# The Gaussian-geminal Coulomb integral between the oxygen centres of a CO₂ model

## Problem

Two electrons at $\mathbf r_1$ and $\mathbf r_2$ are coupled by the kernel

$$f(r)=\frac{e^{-gr^2}}{r},\qquad r=|\mathbf r_1-\mathbf r_2|,\qquad g\ge 0,$$

the product of a Gaussian geminal and the Coulomb factor. Lengths are measured in bohr, $a_0$. An integral of $f$ over two normalised distributions has the unit $a_0^{-1}$. Multiplied by $e^2/(4\pi\varepsilon_0)=E_\mathrm h a_0$ it becomes an energy, whose value in hartree is the same number.

In a model of CO₂ the two oxygen centres lie at $\mathbf A$ and $\mathbf B$. The vector $\mathbf R=\mathbf A-\mathbf B$ points along $+z$ and has the given length $R$ = 4.4 $a_0$. Each centre carries one s and three p Gaussians, all normalised and all with the assumed exponent $\zeta$ = 0.3 $a_0^{-2}$. On centre $\mathbf A$ they are

$$\chi_{sA}(\mathbf r_1)=\left(\frac{2\zeta}{\pi}\right)^{3/4}e^{-\zeta|\mathbf r_1-\mathbf A|^2},\qquad \chi_{iA}(\mathbf r_1)=2\sqrt\zeta\,(r_{1i}-A_i)\,\chi_{sA}(\mathbf r_1),$$

with $i=x,y,z$, and those on $\mathbf B$ have the same form. The geminal has the assumed exponent $g$ = 0.2 $a_0^{-2}$. All numerical results below are those of this model. The integrals sought couple a distribution on one oxygen centre to a distribution on the other:

$$I_{ij}=\iint \chi_{iA}(\mathbf r_1)^2\,f(r)\,\chi_{jB}(\mathbf r_2)^2\,d^3r_1\,d^3r_2,\qquad i,j\in\{s,x,y,z\}.$$

**(a)** For two spherical Gaussian distributions with arbitrary positive exponents, reduce the integral of $f$ to one auxiliary function $G_0$, and find a closed form for its derivatives of every order with respect to the scaled squared distance.

**(b)** Evaluate the auxiliary functions up to fourth order for the model.

**(c)** Find $I_{ss}$, $I_{xx}$, $I_{xy}$, $I_{xz}$ and $I_{zz}$, and compare them with the Coulomb integrals, for which $g=0$.

**(d)** Repeat $I_{ss}$ for the further assumed exponents $g$ = 0.02, 1 and 5 $a_0^{-2}$. Compare it with its limiting forms for point distributions and for a geminal of vanishing range.

## Result

Let the two normalised distributions be

$$D_A(\mathbf r_1)=\left(\frac{\alpha}{\pi}\right)^{3/2}e^{-\alpha|\mathbf r_1-\mathbf A|^2},\qquad D_B(\mathbf r_2)=\left(\frac{\beta}{\pi}\right)^{3/2}e^{-\beta|\mathbf r_2-\mathbf B|^2},$$

with $\alpha,\beta>0$, and define

$$\rho=\frac{\alpha\beta}{\alpha+\beta},\qquad T=\rho R^2,\qquad N=\left(\frac{\rho}{\pi}\right)^{3/2},\qquad u=\frac{g}{\rho+g},\qquad v=\frac{\rho}{\rho+g}.$$

The quantities $T$, $u$ and $v$ are dimensionless, and $u+v=1$. The two-electron integral is

$$\iint D_A\,f\,D_B\,d^3r_1\,d^3r_2=N\,G_0(T),\qquad G_0(T)=\int f(r)\,e^{-\rho|\mathbf r-\mathbf R|^2}\,d^3r. \tag{1}$$

The higher auxiliary functions are defined by $G_m=(-\partial/\partial T)^m G_0$ at fixed $\rho$ and $g$. For $\rho>0$, $g\ge0$, $T\ge0$ and every integer $m\ge0$,

$$\boxed{\,G_m(T)=\frac{2\pi}{\rho+g}\,e^{-uT}\sum_{n=0}^{m}\binom mn u^{m-n}\,v^{n}\,F_n(vT)\,} \tag{2}$$

where $u^0=1$ also for $u=0$, and the Boys function is

$$F_n(\tau)=\int_0^1 t^{2n}e^{-\tau t^2}\,dt. \tag{3}$$

Each $G_m$ has the unit $a_0^2$, and $N$ has the unit $a_0^{-3}$.

For the model, in which both centres carry the same exponent, the five integrals are

$$\begin{aligned}
I_{ss}&=N\,G_0,\\
I_{xx}&=N\left[G_0-G_1+\tfrac34G_2\right],\\
I_{xy}&=N\left[G_0-G_1+\tfrac14G_2\right],\\
I_{xz}&=N\left[G_0-G_1+\left(T+\tfrac14\right)G_2-\tfrac12TG_3\right],\\
I_{zz}&=N\left[G_0-G_1+\left(2T+\tfrac34\right)G_2-3TG_3+T^2G_4\right].
\end{aligned} \tag{4}$$

Their values, in this order, are 0.01710, 0.01199, 0.009919, 0.02753 and 0.06415 $a_0^{-1}$.

## Solution

### (a) Proof of the closed form

**Reduction to the interelectronic vector.** Take $\mathbf r=\mathbf r_1-\mathbf r_2$ and $\mathbf r'=\mathbf r_1-\mathbf A$ as variables; the Jacobian has modulus 1. With $\mathbf d=\mathbf r-\mathbf R$ one has $\mathbf r_2-\mathbf B=\mathbf r'-\mathbf d$. Completing the square in $\mathbf r'$ gives

$$\alpha r'^2+\beta|\mathbf r'-\mathbf d|^2=(\alpha+\beta)\left|\mathbf r'-\frac{\beta\,\mathbf d}{\alpha+\beta}\right|^2+\rho\,d^2 .$$

The kernel does not depend on $\mathbf r'$, so the integral over $\mathbf r'$ is Gaussian and equals $[\pi/(\alpha+\beta)]^{3/2}$. Multiplied by the normalisation factor $(\alpha\beta/\pi^2)^{3/2}$, this is $N$. The probability density of the interelectronic vector is therefore

$$P(\mathbf r)=N\,e^{-\rho|\mathbf r-\mathbf R|^2}, \tag{5}$$

and the integral of $fP$ over $\mathbf r$ is Eq. (1). Since $f$ is spherically symmetric, $G_0$ is independent of the direction of $\mathbf R$, and at fixed $\rho$ and $g$ it is a function of $T$.

**Absorbing the geminal.** The geminal is a Gaussian in $\mathbf r$ centred at the origin, and $P$ is a Gaussian centred at $\mathbf R$. A second completion of the square joins them:

$$g r^2+\rho|\mathbf r-\mathbf R|^2=(\rho+g)\,|\mathbf r-v\mathbf R|^2+uT. \tag{6}$$

The terms linear in $\mathbf r$ agree because $(\rho+g)v=\rho$. The constant is $\rho R^2-(\rho+g)v^2R^2=(1-v)T=uT$. Hence

$$G_0=e^{-uT}\int\frac{e^{-(\rho+g)|\mathbf r-v\mathbf R|^2}}{r}\,d^3r. \tag{7}$$

The geminal thus raises the exponent from $\rho$ to $\rho+g$, moves the centre from $\mathbf R$ to $v\mathbf R$, and multiplies the integrand by $e^{-uT}$. The remaining integral is the Coulomb potential of a spherical Gaussian.

**The Coulomb potential of a Gaussian.** For an exponent $\kappa>0$ and a centre $\mathbf C$, insert

$$\frac1r=\frac{2}{\sqrt\pi}\int_0^\infty e^{-\lambda^2r^2}\,d\lambda .$$

The integrand is positive, so by Tonelli's theorem the integrations may be interchanged. Equation (6), with $\lambda^2$, $\kappa$ and $\mathbf C$ in place of $g$, $\rho$ and $\mathbf R$, makes the integral over $\mathbf r$ Gaussian:

$$\int\frac{e^{-\kappa|\mathbf r-\mathbf C|^2}}{r}\,d^3r=2\pi\int_0^\infty(\kappa+\lambda^2)^{-3/2}\exp\!\left(-\frac{\kappa\lambda^2C^2}{\kappa+\lambda^2}\right)d\lambda .$$

Substitute $\lambda=\sqrt\kappa\,t/\sqrt{1-t^2}$ with $0\le t<1$. Then $\lambda^2/(\kappa+\lambda^2)=t^2$ and $(\kappa+\lambda^2)^{-3/2}d\lambda=dt/\kappa$, so that

$$\int\frac{e^{-\kappa|\mathbf r-\mathbf C|^2}}{r}\,d^3r=\frac{2\pi}{\kappa}\,F_0(\kappa C^2).$$

In Eq. (7), $\kappa=\rho+g$ and $C=vR$, which gives $\kappa C^2=v\rho R^2=vT$ and

$$G_0(T)=\frac{2\pi}{\rho+g}\,e^{-uT}F_0(vT). \tag{8}$$

**Derivatives.** Move the factor $e^{-uT}$ inside the integral that defines $F_0$, and write $w(t)=u+vt^2$. The integrand becomes $e^{-Tw}$. It is smooth in $T$ and $t$ and the interval is finite, so it may be differentiated under the integral sign. Each operation $-\partial/\partial T$ brings down one factor $w$:

$$G_m(T)=\frac{2\pi}{\rho+g}\int_0^1 w^m\,e^{-Tw}\,dt. \tag{9}$$

By the binomial theorem,

$$w^m e^{-Tw}=e^{-uT}\sum_{n=0}^m\binom mn u^{m-n}v^n\,t^{2n}e^{-vTt^2}.$$

Integration term by term with Eq. (3) gives Eq. (2), which completes the proof.

**Consequences.** At $g=0$ one has $u=0$ and $v=1$, and the sum reduces to its term $n=m$. The auxiliary functions of the Coulomb kernel, marked C, are therefore

$$G_m^{\mathrm C}(T)=\frac{2\pi}{\rho}\,F_m(T). \tag{10}$$

No term of Eq. (2) is negative, so relative errors of at most $\epsilon$ in the Boys functions produce a relative error of at most $\epsilon$ in $G_m$. Furthermore $u<w<1$ for $0<t<1$, and Eq. (9) gives the bounds

$$u\,G_m<G_{m+1}<G_m. \tag{11}$$

### (b) The auxiliary functions of the model

The square of an s function is a distribution $D_A$ or $D_B$ with $\alpha=\beta=2\zeta$ = 0.600 $a_0^{-2}$, so that $\rho=\zeta$. The parameters of Eq. (2) follow from the data.

| Quantity | Value | Unit |
|---|---|---|
| $\rho$ | 0.300 | $a_0^{-2}$ |
| $\rho+g$ | 0.500 | $a_0^{-2}$ |
| $u$ | 0.400 | 1 |
| $v$ | 0.600 | 1 |
| $T$ | 5.8080 | 1 |
| $uT$ | 2.3232 | 1 |
| $vT$ | 3.4848 | 1 |
| $2\pi/(\rho+g)$ | 12.5664 | $a_0^{2}$ |
| $e^{-uT}$ | 0.0979596 | 1 |
| $N$ | 0.0295092 | $a_0^{-3}$ |

The combined Gaussian of Eq. (7) is centred at an interelectronic distance $vR$ = 2.64 $a_0$, against the distance of 4.4 $a_0$ between the centres.

For $\tau>0$ the substitution $t\to t/\sqrt\tau$ turns $F_0$ into an error function. Integrating the derivative of $t^{2n+1}e^{-\tau t^2}$ from 0 to 1 gives $(2n+1)F_n-2\tau F_{n+1}=e^{-\tau}$. Together,

$$F_0(\tau)=\frac12\sqrt{\frac{\pi}{\tau}}\,\operatorname{erf}\sqrt\tau,\qquad F_{n+1}(\tau)=\frac{(2n+1)F_n(\tau)-e^{-\tau}}{2\tau}. \tag{12}$$

At $\tau=vT$ the two ingredients are $\operatorname{erf}\sqrt{vT}$ = 0.991709 and $e^{-vT}$ = 0.0306599.

Let $S_m$ denote the dimensionless sum in Eq. (2). The factor in front of it is the same for every order, $2\pi e^{-uT}/(\rho+g)$ = 1.23100 $a_0^2$. For $m=2$ the sum is

$S_2=u^2F_0+2uvF_1+v^2F_2$ = 0.075329 + 0.030313 + 0.0082023 = 0.11384,

and multiplication by that factor gives $G_2$ = 0.14014 $a_0^2$. The other orders follow in the same way. The last column of the table comes from Eqs. (10) and (12) at $\tau=T$.

| $m$ | $F_m(vT)$ | $S_m$ | $G_m/a_0^2$ | $G_m^{\mathrm C}/a_0^2$ |
|---|---|---|---|---|
| 0 | 0.470804 | 0.470804 | 0.579559 | 7.69673 |
| 1 | 0.0631520 | 0.226213 | 0.278467 | 0.657182 |
| 2 | 0.0227841 | 0.113844 | 0.140142 | 0.164311 |
| 3 | 0.0119463 | 0.0607424 | 0.0747737 | 0.0653111 |
| 4 | 0.00759929 | 0.0347404 | 0.0427654 | 0.0339423 |

The successive ratios $G_{m+1}/G_m$ are 0.480, 0.503, 0.534 and 0.572. Each lies between $u$ and 1, as Eq. (11) requires.

### (c) The s and p integrals

**The p distributions as derivatives.** With $\alpha=2\zeta$, two differentiations with respect to the centre give

$$\frac{\partial^2D_A}{\partial A_i^2}=\left[16\zeta^2(r_{1i}-A_i)^2-4\zeta\right]D_A .$$

The square of a p function is $4\zeta(r_{1i}-A_i)^2D_A$, and hence

$$\chi_{iA}^2=\left(1+\frac{1}{4\zeta}\frac{\partial^2}{\partial A_i^2}\right)D_A .$$

The same relation holds on $\mathbf B$. The derivatives may be taken outside the two-electron integral, because they produce polynomials times Gaussians and $1/r$ is locally integrable in three dimensions. The integral depends on the centres through $\mathbf R=\mathbf A-\mathbf B$, so a second derivative with respect to $A_i$ or $B_i$ equals the second derivative with respect to $R_i$.

Introduce the dimensionless vector $\boldsymbol\xi=\sqrt\rho\,\mathbf R$, for which $T=\xi^2$, and write $\partial_i=\partial/\partial\xi_i$. Since $\rho=\zeta$,

$$I_{ij}=N\,L_iL_j\,G_0,\qquad L_s=1,\qquad L_i=1+\tfrac14\partial_i^2\quad(i=x,y,z). \tag{13}$$

The chain rule gives $\partial_iG_m=-2\xi_iG_{m+1}$. Repeated application yields

$$\begin{aligned}
\partial_i^2G_0&=-2G_1+4\xi_i^2G_2,\\
\partial_i^4G_0&=12G_2-48\xi_i^2G_3+16\xi_i^4G_4,\\
\partial_i^2\partial_j^2G_0&=4G_2-8(\xi_i^2+\xi_j^2)G_3+16\xi_i^2\xi_j^2G_4\qquad(i\ne j).
\end{aligned}$$

For two p distributions, $L_iL_j=1+\tfrac14(\partial_i^2+\partial_j^2)+\tfrac1{16}\partial_i^2\partial_j^2$. After the differentiation, set $\xi_x=\xi_y=0$ and $\xi_z^2=T$. For the pair $zz$ this gives

$$\frac{I_{zz}}{N}=G_0+\tfrac12\left(-2G_1+4TG_2\right)+\tfrac1{16}\left(12G_2-48TG_3+16T^2G_4\right),$$

and for the pair $xz$

$$\frac{I_{xz}}{N}=G_0+\tfrac14\left(-4G_1+4TG_2\right)+\tfrac1{16}\left(4G_2-8TG_3\right).$$

The pairs $xx$ and $xy$ follow from these two expressions, respectively, by dropping the terms with an explicit factor $T$, which arise from $\xi_z^2$. Collecting terms proves Eq. (4).

**Numbers.** For the s distributions,

$I_{ss}$ = (0.029509 $a_0^{-3}$)(0.57956 $a_0^2$) = 0.01710 $a_0^{-1}$,

which corresponds to an energy of 0.01710 $E_\mathrm h$, or 0.4654 eV. The four p integrals share the difference $G_0-G_1$ = 0.30109 $a_0^2$. For the pair $zz$, this difference and the terms in $G_2$, $G_3$ and $G_4$ add up to

$I_{zz}/N$ = (0.30109 + 1.73299 − 1.30286 + 1.44260) $a_0^2$ = 2.1738 $a_0^2$.

Multiplication by $N$ gives $I_{zz}$ = 0.06415 $a_0^{-1}$, corresponding to 1.746 eV. The derivation of Eq. (4) includes $g=0$, so the Coulomb integrals $I_{ij}^{\mathrm C}$ follow from the same expressions with $G_m^{\mathrm C}$ in place of $G_m$.

| Pair $ij$ | $I_{ij}/a_0^{-1}$ | $I_{ij}^{\mathrm C}/a_0^{-1}$ | $I_{ij}/I_{ij}^{\mathrm C}$ |
|---|---|---|---|
| $xy$ | 0.009919 | 0.2089 | 0.0475 |
| $xx$ | 0.01199 | 0.2114 | 0.0567 |
| $ss$ | 0.01710 | 0.2271 | 0.0753 |
| $xz$ | 0.02753 | 0.2315 | 0.119 |
| $zz$ | 0.06415 | 0.2679 | 0.239 |

The last column is the mean of $e^{-gr^2}$ with the non-negative weight $\chi_{iA}^2\chi_{jB}^2/r$, so it lies between 0 and 1. All five means exceed the value of the geminal at the distance between the centres, $e^{-gR^2}$ = 0.0208.

Both kernels put the integrals in the same order, but the geminal strengthens the dependence on orientation. The ratio of the axial pair to the parallel transverse pair is $I_{zz}/I_{xx}$ = 5.35, against 1.27 for the Coulomb kernel. The order of the two transverse pairs holds for every $R$ and $g$, since Eq. (4) gives $I_{xx}-I_{xy}=\tfrac12NG_2$ and Eq. (9) shows that $G_2$ is positive.

### (d) Dependence on the geminal exponent

For $R>0$, insert $F_0$ from Eq. (12) into Eq. (8) and use $2\pi N/(\rho+g)=2v\sqrt{\rho/\pi}$. The result is

$$I_{ss}=\frac{\sqrt v}{R}\,e^{-uT}\operatorname{erf}\sqrt{vT},\qquad uT=\frac{\rho g}{\rho+g}\,R^2 . \tag{14}$$

For $g>0$ the exponent $uT$ equals both $v\,gR^2$ and $u\,\rho R^2$, so it is smaller than $gR^2$ and smaller than $T$.

**Point distributions.** As $\rho\to\infty$ at fixed $g$ and $R$, one has $v\to1$, $uT\to gR^2$ and $\operatorname{erf}\sqrt{vT}\to1$. The integral tends to the kernel at the distance between the centres, $I_{\mathrm{pt}}=e^{-gR^2}/R$. At finite $\rho$,

$$\frac{I_{ss}}{I_{\mathrm{pt}}}=\sqrt v\;e^{\,ugR^2}\operatorname{erf}\sqrt{vT}. \tag{15}$$

**Geminal of vanishing range.** As $g\to\infty$ at fixed $\rho$ and $R$, one has $u\to1$ and $F_0(vT)\to1$. Equation (8) then gives $gI_{ss}\to2\pi Ne^{-T}$, which defines the contact form

$$I_{\mathrm{ct}}=\frac{2\pi}{g}\,Ne^{-T},\qquad \frac{I_{ss}}{I_{\mathrm{ct}}}=u\,e^{vT}F_0(vT). \tag{16}$$

The contact form is the volume integral of the kernel, $\int f\,d^3r=2\pi/g$, times the density $P(\mathbf 0)=Ne^{-T}$ of Eq. (5) at coalescence. In the model $P(\mathbf 0)$ = 8.86 × 10⁻⁵ $a_0^{-3}$. At large $g$ the integral therefore falls as $1/g$, whereas $I_{\mathrm{pt}}$ falls exponentially.

| $g/a_0^{-2}$ | $gR^2$ | $uT$ | $I_{ss}/a_0^{-1}$ | $I_{\mathrm{pt}}/a_0^{-1}$ | $I_{\mathrm{ct}}/a_0^{-1}$ |
|---|---|---|---|---|---|
| 0.02 | 0.387 | 0.363 | 0.153 | 0.154 | 0.0278 |
| 0.2 | 3.87 | 2.32 | 0.0171 | 0.00473 | 0.00278 |
| 1 | 19.4 | 4.47 | 0.00113 | 8.88 × 10⁻¹⁰ | 5.57 × 10⁻⁴ |
| 5 | 96.8 | 5.48 | 1.31 × 10⁻⁴ | 2.07 × 10⁻⁴³ | 1.11 × 10⁻⁴ |

At the smallest exponent, Eq. (15) gives $I_{ss}/I_{\mathrm{pt}}$ = 0.991. At $g$ = 0.2 $a_0^{-2}$ this ratio is 3.61, and at the largest exponent it is 6.3 × 10³⁸. At that largest exponent, Eq. (16) gives $I_{ss}/I_{\mathrm{ct}}$ = 1.18.

Compared with the full integral of Eq. (14), the point form is accurate at small $g$ and the contact form at large $g$, as the plot of $I_{\mathrm{pt}}/I_{ss}$ and $I_{\mathrm{ct}}/I_{ss}$ at fixed $R$ = 4.4 $a_0$ and $\rho$ = 0.300 $a_0^{-2}$ shows. The first ratio stays near 1 for a long-ranged geminal and then drops towards zero, while the second approaches 1 from below as the range shrinks. The model exponent $g$ = 0.2 $a_0^{-2}$ lies between the two regimes, where both forms fail: they give only the fractions 0.277 and 0.163 of $I_{ss}$, respectively.

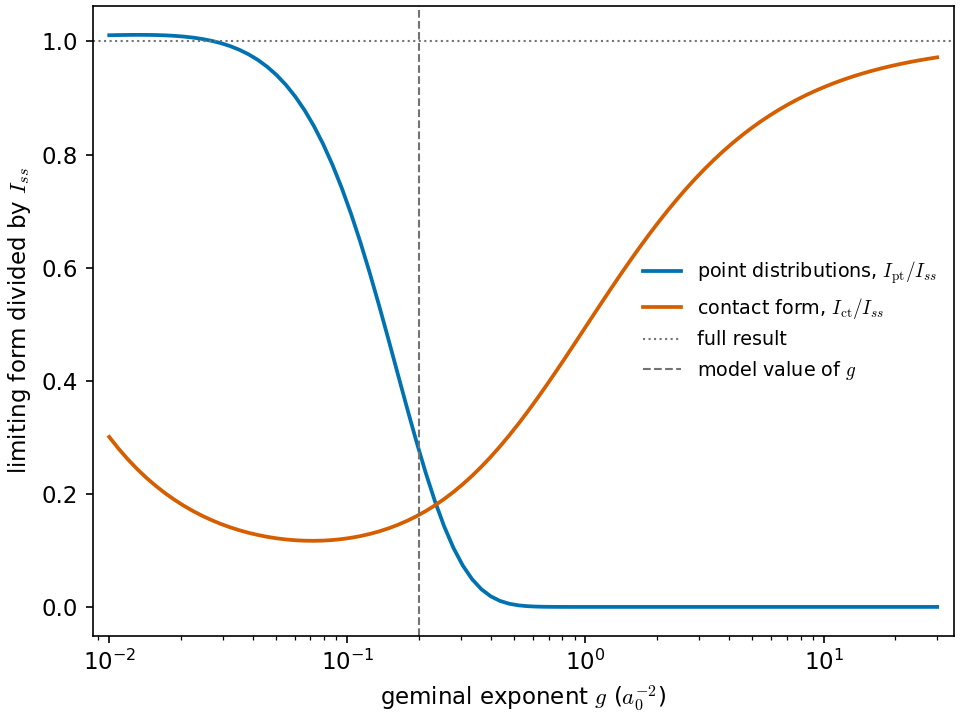

## Checks

**A recurrence in the order.** Since $t\,dw/dt=2(w-u)$,

$$\frac{d}{dt}\left(t\,w^me^{-Tw}\right)=\left[(2m+1+2uT)\,w^m-2mu\,w^{m-1}-2T\,w^{m+1}\right]e^{-Tw}.$$

Integrate from 0 to 1, and use $w(1)=1$ and Eq. (9):

$$(2m+1+2uT)\,G_m-2mu\,G_{m-1}-2T\,G_{m+1}=\frac{2\pi}{\rho+g}\,e^{-T}. \tag{17}$$

The term in $G_{m-1}$ is absent for $m=0$. For $m=3$, the values of part (b) make the left side

(0.870844 − 0.336340 − 0.496762) $a_0^2$ = 0.03774 $a_0^2$,

and the right side is 0.03774 $a_0^2$.

**Radial quadrature of $G_0$.** The integral of $e^{-\rho|\mathbf r-\mathbf R|^2}$ over the directions of $\mathbf r$ is $\pi[e^{-\rho(r-R)^2}-e^{-\rho(r+R)^2}]/(\rho rR)$. Equation (1) thus becomes

$$G_0=\frac{\pi}{\rho R}\int_0^\infty e^{-gr^2}\left[e^{-\rho(r-R)^2}-e^{-\rho(r+R)^2}\right]dr .$$

Numerical quadrature gives 0.579559 $a_0^2$, in agreement with part (b).

**Axial quadrature of $I_{zz}$.** Let $z$ be the axial component of $\mathbf r$, and put $\eta=\sqrt\rho\,(z-R)$. Applying $L_z^2$ to Eq. (5) gives the density of the interelectronic vector for the pair $zz$, namely $(\eta^4-\eta^2+\tfrac34)P(\mathbf r)$. At fixed $z$ the area element of the transverse plane is $2\pi r\,dr$ with $r\ge|z|$. Its factor $r$ cancels the Coulomb denominator, and the integral over $r$ is a complementary error function:

$$I_{zz}=\frac{\rho^{3/2}}{\sqrt{\rho+g}}\int_{-\infty}^{\infty}\left(\eta^4-\eta^2+\tfrac34\right)e^{\rho R(2z-R)}\operatorname{erfc}\!\left(\sqrt{\rho+g}\,|z|\right)dz .$$

Numerical quadrature of this expression, which contains no Boys function, gives 0.0641477 $a_0^{-1}$. Equations (2) and (4), which use all five functions $G_0$ to $G_4$, give 0.0641477 $a_0^{-1}$.